\section*{Space-charge origin of negative resistance in the Townsend discharge}

\subsection*{The cell and its premises}

A semiconductor-barrier cell consists of a plane gas gap of width $d$ in series with a resistive semiconductor wafer that forms one of its electrodes. The gap carries a Townsend discharge, a steady self-sustained current whose space charge perturbs the applied field. We want the gap voltage $V$ as a function of the current density $J$, and with it the specific differential resistance $r=\mathrm{d}V/\mathrm{d}J$, a resistance times an area. Negative resistance means $r<0$.

Put the cathode at $x=0$ and the anode at $x=d$. Let $E(x)>0$ be the magnitude of the field, which points towards the cathode, and count the electron and ion current densities $J_e$ and $J_i$ as positive, with $J_e+J_i=J$. The premises are these.

\begin{itemize}
\item The discharge is steady and laterally uniform, at fixed pressure $p$ and fixed gas temperature.
\item Electrons and one species of positive ion move by drift, without diffusion, attachment or recombination. The ion mobility $\mu$ is constant. The electron mobility is taken as infinite, so electrons carry current but contribute no space charge.
\item An electron makes $\alpha(E)$ ion pairs per unit length, where $\alpha$ is a smooth, increasing function of the local field. Primes denote derivatives with respect to $E$.
\item Each ion reaching the cathode releases $\gamma$ electrons, with $\gamma$ constant. The anode emits no ions.
\end{itemize}

The electron current grows as $\mathrm{d}J_e/\mathrm{d}x=\alpha J_e$. At the cathode $J_e=\gamma J_i$, so $J_e(0)=\gamma J/(1+\gamma)$, and at the anode $J_e(d)=J$. Integrating between the electrodes gives Townsend's condition for a self-sustained discharge,
\begin{equation}
\int_0^d \alpha\bigl(E(x)\bigr)\,\mathrm{d}x=L,\qquad L=\ln\Bigl(1+\frac{1}{\gamma}\Bigr).
\label{eq:townsend}
\end{equation}
The current has dropped out of this condition. It enters through the ion charge density $J_i/(\mu E)$ in Gauss's law:
\begin{equation}
\varepsilon_0\mu E\,\frac{\mathrm{d}E}{\mathrm{d}x}=-J_i,\qquad
J_i=J\Bigl[1-\exp\Bigl(-\int_x^d\alpha\,\mathrm{d}x'\Bigr)\Bigr].
\label{eq:gauss}
\end{equation}
The field is therefore strongest at the cathode. As a further premise we first set $J_i=J$ throughout the gap; the full ion-current profile is restored in a later section. With this uniform ion current $E^2$ falls linearly,
\begin{equation}
E^2(x)=E^2(0)-\frac{2Jx}{\varepsilon_0\mu}.
\label{eq:square}
\end{equation}

\subsection*{The state at vanishing current}

For the closed-form solution we adopt the ionisation law
\begin{equation}
\alpha(E)=Ap\,\exp(-Bp/E),
\label{eq:alpha}
\end{equation}
with constants $A$ and $B$. As $J\to0$ the field becomes uniform, with a value $E_0$ fixed by $\alpha(E_0)=\alpha_0=L/d$. For $Apd>L$ this gives
\begin{equation}
b\equiv\frac{Bp}{E_0}=\ln\frac{Apd}{L},\qquad
V_0=E_0d=\frac{Bpd}{b}=\frac{BL}{A}\,\frac{\mathrm{e}^{b}}{b}.
\label{eq:paschen}
\end{equation}
This is the Paschen curve. The function $\mathrm{e}^b/b$ has its minimum at $b=1$, so
\begin{equation}
(pd)_{\min}=\frac{\mathrm{e}L}{A},\qquad \frac{pd}{(pd)_{\min}}=\mathrm{e}^{\,b-1}.
\label{eq:min}
\end{equation}
The number $b$ thus locates the cell on the Paschen curve. Equation~\eqref{eq:square} supplies a scale for the current, and we write
\begin{equation}
J_0=\frac{\varepsilon_0\mu E_0^2}{d},\qquad j=\frac{J}{J_0},\qquad \delta V=V-V_0 .
\label{eq:scale}
\end{equation}
Weak space charge means $j\ll1$.

\subsection*{A model with two sites}

Suppose first that the gap is represented by one site with one field value. Condition~\eqref{eq:townsend} then fixes that value at $E_0$ whatever the current, and $r=0$. A change of voltage requires at least two field values, so the smallest model has two sites.

Place them symmetrically about the midplane, at $x_1=(d-h)/2$ and $x_2=(d+h)/2$, and let each stand for half of the gap. Every integral across the gap is replaced according to
\begin{equation}
\int_0^d f(x)\,\mathrm{d}x\;\longrightarrow\;\frac d2\,\bigl[f(x_1)+f(x_2)\bigr].
\label{eq:rule}
\end{equation}
The mean square distance from the midplane is $h^2/4$ for the sites and $d^2/12$ for the continuous gap. We make these equal by choosing
\begin{equation}
h=\frac{d}{\sqrt3}.
\end{equation}
With this spacing, \eqref{eq:rule} is the two-point Gauss rule, which integrates polynomials up to third degree without error.

Call the site fields $E_1$ and $E_2$, with site~1 on the cathode side. Townsend's condition, Gauss's law in the form \eqref{eq:square} and the voltage integral become three algebraic equations:
\begin{align}
\alpha(E_1)+\alpha(E_2)&=2\alpha_0, \label{eq:m1}\\
E_1^2-E_2^2&=\frac{2Jh}{\varepsilon_0\mu}, \label{eq:m2}\\
V&=\frac d2\,(E_1+E_2). \label{eq:m3}
\end{align}
We define the total field drop $\Delta E$ of the model by extending the straight line through the two site fields to the electrodes. Dividing \eqref{eq:m2} by $E_1+E_2$ then gives
\begin{equation}
\Delta E\equiv\frac dh\,(E_1-E_2)=\frac{Jd}{\varepsilon_0\mu\bar E},\qquad \bar E=\frac Vd .
\label{eq:drop}
\end{equation}

\subsection*{Solution in closed form}

Equation~\eqref{eq:m1} says that whatever ionisation one site gains, the other loses. It is satisfied by
\begin{equation}
\alpha(E_1)=\alpha_0(1+t),\qquad \alpha(E_2)=\alpha_0(1-t),\qquad 0\le t<1,
\label{eq:t}
\end{equation}
where $t$ measures the imbalance between the sites. We take $b>\ln2$, so that $2\alpha_0$ lies below the limiting value $Ap$ of the law \eqref{eq:alpha}. That law can then be inverted at both sites for every $t$ in the range:
\begin{equation}
u_1\equiv\frac{E_1}{E_0}=\frac{b}{b-\ln(1+t)},\qquad
u_2\equiv\frac{E_2}{E_0}=\frac{b}{b-\ln(1-t)}.
\label{eq:u}
\end{equation}
Inserting these fields in \eqref{eq:m2} and \eqref{eq:m3} yields the whole current--voltage characteristic in parametric form,
\begin{equation}
j=\frac{\sqrt3}{2}\,\bigl(u_1^2-u_2^2\bigr),\qquad
\frac{V}{V_0}=\frac{u_1+u_2}{2}.
\label{eq:curve}
\end{equation}

To find its slope, write $\alpha_1'=\alpha'(E_1)$ and $\alpha_2'=\alpha'(E_2)$. Differentiating \eqref{eq:t} gives $\mathrm{d}E_1/\mathrm{d}t=\alpha_0/\alpha_1'$ and $\mathrm{d}E_2/\mathrm{d}t=-\alpha_0/\alpha_2'$, and hence
\begin{equation}
\frac{\mathrm{d}V}{\mathrm{d}t}=\frac{\alpha_0d}{2}\Bigl(\frac1{\alpha_1'}-\frac1{\alpha_2'}\Bigr),\qquad
\frac{\mathrm{d}J}{\mathrm{d}t}=\frac{\varepsilon_0\mu\alpha_0}{h}\Bigl(\frac{E_1}{\alpha_1'}+\frac{E_2}{\alpha_2'}\Bigr).
\end{equation}
The second derivative listed is positive, so the current rises steadily with $t$. The ratio of the two is the differential resistance,
\begin{equation}
r=\frac{hd}{2\varepsilon_0\mu}\;\frac{\alpha_2'-\alpha_1'}{E_1\alpha_2'+E_2\alpha_1'} .
\label{eq:r}
\end{equation}

Equation~\eqref{eq:r} contains the mechanism: the resistance is negative if and only if $\alpha$ is steeper at the high-field site than at the low-field site. In that case a small rise of the field near the cathode supplies enough extra ionisation to pay for a larger fall near the anode. The total ionisation stays fixed while the mean field, and with it the voltage, goes down.

\subsection*{Where the sign changes}

Differentiating \eqref{eq:alpha} twice gives
\begin{equation}
\alpha'=\frac{Bp}{E^2}\,\alpha,\qquad
\frac{\alpha''}{\alpha'}=\frac{Bp-2E}{E^2}.
\label{eq:curv}
\end{equation}
The slope $\alpha'$ therefore increases with the field below $E=Bp/2$ and decreases above it. By \eqref{eq:r}, $r<0$ when both site fields lie below this inflection point, and $r>0$ when both lie above it. With the fields \eqref{eq:u} these two cases read
\begin{equation}
\begin{aligned}
b>2:&\quad r<0\quad\text{for}\quad 0<t<\mathrm{e}^{\,b-2}-1,\\
b<2:&\quad r>0\quad\text{for}\quad 0<t<1-\mathrm{e}^{\,b-2}.
\end{aligned}
\label{eq:signs}
\end{equation}
For $b\ge2+\ln2$ the first interval covers the whole range of $t$, and the model voltage falls along the entire characteristic.

The initial trend of the voltage thus reverses at $b=2$. By \eqref{eq:paschen} and \eqref{eq:min}, the side on which it falls can be described in three equivalent ways:
\begin{equation}
b>2\quad\Longleftrightarrow\quad \frac{E_0}{p}<\frac B2\quad\Longleftrightarrow\quad pd>\mathrm{e}\,(pd)_{\min}.
\label{eq:threshold}
\end{equation}
The boundary lies at $2.718$ times the Paschen-minimum value of $pd$. A cell between the minimum and this boundary is on the right-hand branch of the Paschen curve, and yet its voltage initially rises with current.

The size of the shift at weak current follows by expanding \eqref{eq:u}:
\begin{equation}
u_{1,2}=1\pm\frac tb-\frac{b-2}{2b^2}\,t^2+O(t^3).
\end{equation}
Reversing the sign of $t$ exchanges the sites, so $V$ is even in $t$, while $j$ and $\Delta E$ are odd. Therefore
\begin{equation}
\frac{\delta V}{V_0}=-\frac{b-2}{2b^2}\,t^2+O(t^4),\qquad
j=\frac{2\sqrt3}{b}\,t+O(t^3),
\end{equation}
and $\Delta E/E_0$ has the same leading term as $j$. Eliminating $t$ gives the quadratic law
\begin{equation}
\frac{\delta V}{V_0}=-\frac{b-2}{24}\,j^2+O(j^4).
\label{eq:quad}
\end{equation}
There is no term linear in the current, so $r$ starts from zero. On the boundary $b=2$ the quadratic term vanishes as well, and carrying the same expansion to fourth order gives $\delta V/V_0=-t^4/48+O(t^6)$ for the two sites.

\subsection*{Comparison with the general statement}

Now return to the continuous gap and allow any smooth increasing $\alpha(E)$. Let angle brackets denote the average across the gap, and split the field into its mean and a small deviation, $E(x)=\bar E+\eta(x)$ with $\langle\eta\rangle=0$. The term linear in $\eta$ averages to zero in Townsend's condition, which becomes
\begin{equation}
\alpha_0=\alpha(\bar E)+\tfrac12\,\alpha''(\bar E)\,\langle\eta^2\rangle+O(\eta^3).
\end{equation}
With $\alpha'(E_0)>0$, the shift $\bar E-E_0$ is consequently of second order in $\eta$. To that order $\alpha(\bar E)=\alpha_0+\alpha'(\bar E-E_0)$, and multiplying the shift by $d$ gives
\begin{equation}
\delta V=-\frac d2\,\frac{\alpha''}{\alpha'}\,\langle\eta^2\rangle ,
\label{eq:variance}
\end{equation}
with both derivatives taken at $E_0$. At leading order the shape of the field acts on the voltage through its variance alone.

To first order in $J$, equation~\eqref{eq:square} describes a linear tilt, $\eta=\Delta E\,(1/2-x/d)$, whose variance is $\Delta E^2/12$. The general statement for a linear tilt is therefore, at leading order,
\begin{equation}
\delta V=-\frac{d}{24}\,\frac{\alpha''}{\alpha'}\,\Delta E^2,\qquad
\Delta E=\frac{Jd}{\varepsilon_0\mu E_0}=jE_0 .
\label{eq:general}
\end{equation}
For the law \eqref{eq:alpha}, equation~\eqref{eq:curv} gives $\alpha''/\alpha'=(b-2)/E_0$, and \eqref{eq:general} reduces to the two-site result \eqref{eq:quad}, coefficient included.

The agreement follows from the choice of spacing. The two sites have $\eta=\pm\Delta E\,h/(2d)$, so that for $h=d/\sqrt3$ their variance is also $\Delta E^2/12$. Since the derivation of \eqref{eq:variance} holds for a two-point average too, the model reproduces \eqref{eq:general} for every such ionisation law. Sites at the centres of the two half-gaps, with $h=d/2$, would give $1/32$ in place of $1/24$ and the same boundary \eqref{eq:threshold}.

For a comparison at finite current we also solve the continuous gap without expansion. Write \eqref{eq:square} as $E^2/E_0^2=w+j(1-2\xi)$, where $\xi=x/d$ and $w$ is the value at the midplane. Townsend's condition and the voltage integral become
\begin{equation}
\int_0^1\exp\Bigl(b-\frac{b}{\sqrt{w+j(1-2\xi)}}\Bigr)\mathrm{d}\xi=1,\qquad
\frac{V}{V_0}=\frac{(w+j)^{3/2}-(w-j)^{3/2}}{3j}.
\label{eq:cont}
\end{equation}
The first equation is solved numerically for $w$, and the second then gives the voltage. The solution requires $w>j$, which keeps the field at the anode positive.

\subsection*{Numbers for a model nitrogen cell}

Take a gap of $d=1$~mm at $p=100$~Torr. The nitrogen filling is represented by a model gas with the assumed values $A=10~\mathrm{cm^{-1}\,Torr^{-1}}$, $B=300~\mathrm{V\,cm^{-1}\,Torr^{-1}}$ and, at this pressure, $\mu=15~\mathrm{cm^2\,V^{-1}\,s^{-1}}$. The cathode has an assumed yield $\gamma=0.01$. All the results below belong to this model.

These inputs give $L=4.62$ and $b=3.076$. The uniform field is $E_0=9.75$~kV/cm, the voltage at vanishing current is $V_0=975$~V, and the current scale is $J_0=1.26~\mathrm{mA/cm^2}$. The Paschen minimum lies at $(pd)_{\min}=1.25$~Torr\,cm, and the cell operates at $7.97$ times this value. Since $b$ exceeds $2+\ln2$, the two-site resistance is negative at every $t$ between $0$ and $1$.

As a worked point choose $t=0.4$. By \eqref{eq:u}, raising the ionisation at site~1 by this fraction takes a field increase of $1.198$~kV/cm. Lowering it by the same fraction at site~2 releases $1.389$~kV/cm. The difference, multiplied by $d/2$, is $\delta V=-9.56$~V, and \eqref{eq:m2} gives the current density $0.575~\mathrm{mA/cm^2}$.

The following table lists this point and three others. In each row the three voltage shifts are evaluated at the same current, from the two-site solution \eqref{eq:curve}, the general quadratic law \eqref{eq:general} and the continuous gap \eqref{eq:cont}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ & $j$ & $J$ (mA/cm$^2$) & \multicolumn{3}{c}{$\delta V$ (V)}\\
 & & & two sites & quadratic & continuous\\
\hline
$0.1$ & $0.113$ & $0.142$ & $-0.557$ & $-0.555$ & $-0.558$\\
$0.2$ & $0.226$ & $0.285$ & $-2.26$ & $-2.23$ & $-2.28$\\
$0.4$ & $0.455$ & $0.575$ & $-9.56$ & $-9.05$ & $-9.97$\\
$0.6$ & $0.693$ & $0.875$ & $-24.0$ & $-21.0$ & $-26.8$\\
\hline
\end{tabular}
\end{center}

In the first row the three shifts agree to within one percent. In every row the two-site value lies between the other two, so here it is closer to the continuous gap than the quadratic law is. In the last row the two sites underestimate the voltage fall of the continuous gap by $10$ percent, and the quadratic law underestimates it by $22$ percent.

At this pressure the boundary \eqref{eq:threshold} corresponds to a gap of $\mathrm{e}^2L/(Ap)=0.341$~mm. The next table crosses it by changing the gap at a fixed imbalance $t=0.1$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$d$ (mm) & $pd/(pd)_{\min}$ & $b$ & $V_0$ (V) & $j$ & \multicolumn{2}{c}{$\delta V$ (V)}\\
 & & & & & two sites & quadratic\\
\hline
$0.2$ & $1.59$ & $1.47$ & $409$ & $0.237$ & $0.508$ & $0.510$\\
$0.3$ & $2.39$ & $1.87$ & $481$ & $0.185$ & $0.0870$ & $0.0881$\\
$0.4$ & $3.19$ & $2.16$ & $556$ & $0.161$ & $-0.0963$ & $-0.0952$\\
$0.6$ & $4.78$ & $2.57$ & $702$ & $0.135$ & $-0.303$ & $-0.302$\\
\hline
\end{tabular}
\end{center}

All four gaps lie to the right of the Paschen minimum. The voltage rises in the two narrower gaps and falls in the two wider ones, in both calculations.

How does the shape of the characteristic change as the gap crosses the boundary? The figure shows the two-site solution \eqref{eq:curve} at $p=100$~Torr for these four gaps and for $d=1$~mm, each scaled by its own $V_0$ and $J_0$. All the curves start with zero slope; they bend upwards for $b<2$ and downwards for $b>2$, that is, for gaps wider than $0.341$~mm, and the fall steepens as $b$ grows.

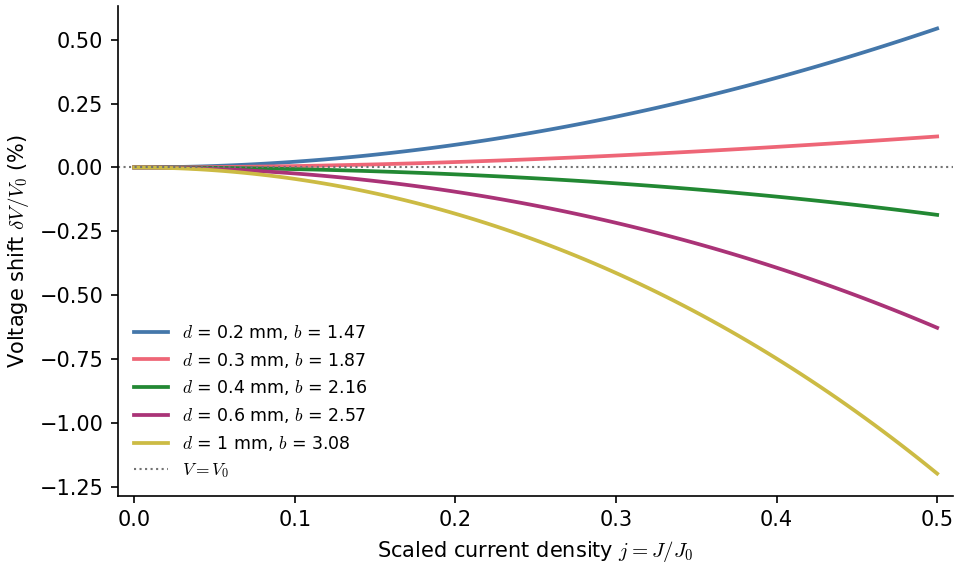

\subsection*{Restoring the ion-current profile}

We now drop the premise $J_i=J$. Let $y=1-x/d$ be the scaled distance from the anode. To first order in the current, the exponent in \eqref{eq:gauss} can be evaluated in the uniform field, so that $J_i=J(1-\mathrm{e}^{-Ly})$. Integrating Gauss's law gives
\begin{equation}
\eta=jE_0\bigl(\varphi-\langle\varphi\rangle\bigr),\qquad
\varphi(y)=y+\frac{\mathrm{e}^{-Ly}}{L}.
\end{equation}
With $q=\mathrm{e}^{-L}=\gamma/(1+\gamma)$, the total drop from cathode to anode is
\begin{equation}
\Delta E=\frac{Jd}{\varepsilon_0\mu E_0}\Bigl(1-\frac{1-q}{L}\Bigr).
\label{eq:truedrop}
\end{equation}
The tilt is no longer linear, so the voltage shift has to be taken from the variance formula \eqref{eq:variance}. The averages needed are
\begin{equation}
\langle\mathrm{e}^{-Ly}\rangle=\frac{1-q}{L},\qquad
\langle y\,\mathrm{e}^{-Ly}\rangle=\frac{1-q}{L^2}-\frac qL,\qquad
\langle\mathrm{e}^{-2Ly}\rangle=\frac{1-q^2}{2L}.
\end{equation}
Writing the variance of $\varphi$ as $g/12$ and collecting powers of $L$, we obtain
\begin{equation}
g=1-\frac{12(1+q)}{L^2}+\frac{6(1-q)(5+q)}{L^3}-\frac{12(1-q)^2}{L^4},
\end{equation}
and the leading voltage shift becomes
\begin{equation}
\frac{\delta V}{V_0}=-g\,\frac{b-2}{24}\,j^2 .
\label{eq:gquad}
\end{equation}
Because $g$ is proportional to the variance of a non-constant function, it is positive, and the boundary \eqref{eq:threshold} stays where it was. As $L\to\infty$, both $g$ and the bracket in \eqref{eq:truedrop} tend to $1$, which recovers \eqref{eq:general}. For the assumed yield the bracket is $0.785$ and $g=0.708$, so the quadratic columns of both tables are multiplied by $0.708$. The two-site model reproduces \eqref{eq:gquad} if the spacing in \eqref{eq:m2} is changed to $h=d\sqrt{g/3}$, since its field variance is then $gj^2E_0^2/12$.

\subsection*{The semiconductor electrode as a load}

Represent the gallium arsenide electrode by an ohmic wafer of thickness $d_s=0.5$~mm with an assumed resistivity $\rho_s=200~\mathrm{k}\Omega\,\mathrm{cm}$. Its specific resistance is $r_s=\rho_sd_s=10~\mathrm{k}\Omega\,\mathrm{cm}^2$, and the voltage across the whole cell is $U=V+r_sJ$. Using \eqref{eq:gquad} for the gap,
\begin{equation}
U=V_0+r_sJ-\frac{g(b-2)V_0}{24J_0^2}\,J^2,\qquad
\frac{\mathrm{d}U}{\mathrm{d}J}=r_s-\frac{g(b-2)V_0}{12J_0^2}\,J .
\label{eq:load}
\end{equation}
The wafer contributes a constant positive slope, while for $b>2$ the negative slope of the gap grows in proportion to the current. The two cancel at
\begin{equation}
J_*=\frac{12\,r_sJ_0^2}{g(b-2)V_0},\qquad U_*=V_0+\tfrac12\,r_sJ_* .
\label{eq:fold}
\end{equation}

For uniform ion current, $g=1$, this gives $J_*=0.183~\mathrm{mA/cm^2}$. Solving $r+r_s=0$ with the closed-form resistance \eqref{eq:r} and $h=d/\sqrt3$ gives $0.181~\mathrm{mA/cm^2}$ instead. With the full ion-current profile, \eqref{eq:fold} gives $J_*=0.258~\mathrm{mA/cm^2}$, or $j=0.204$, and the maximum $U_*$ lies $1.29$~V above $V_0$.

Within the quadratic law \eqref{eq:load}, a supply voltage between $V_0$ and $U_*$ admits two steady, laterally uniform currents, one on each side of $J_*$, and the two merge at $U_*$. For a cell with $pd>\mathrm{e}\,(pd)_{\min}$ to keep a positive differential resistance up to a working current density $J\ll J_0$, its wafer must therefore satisfy
\begin{equation}
\rho_sd_s>\frac{g\,(b-2)}{12}\,\frac{V_0J}{J_0^2}.
\end{equation}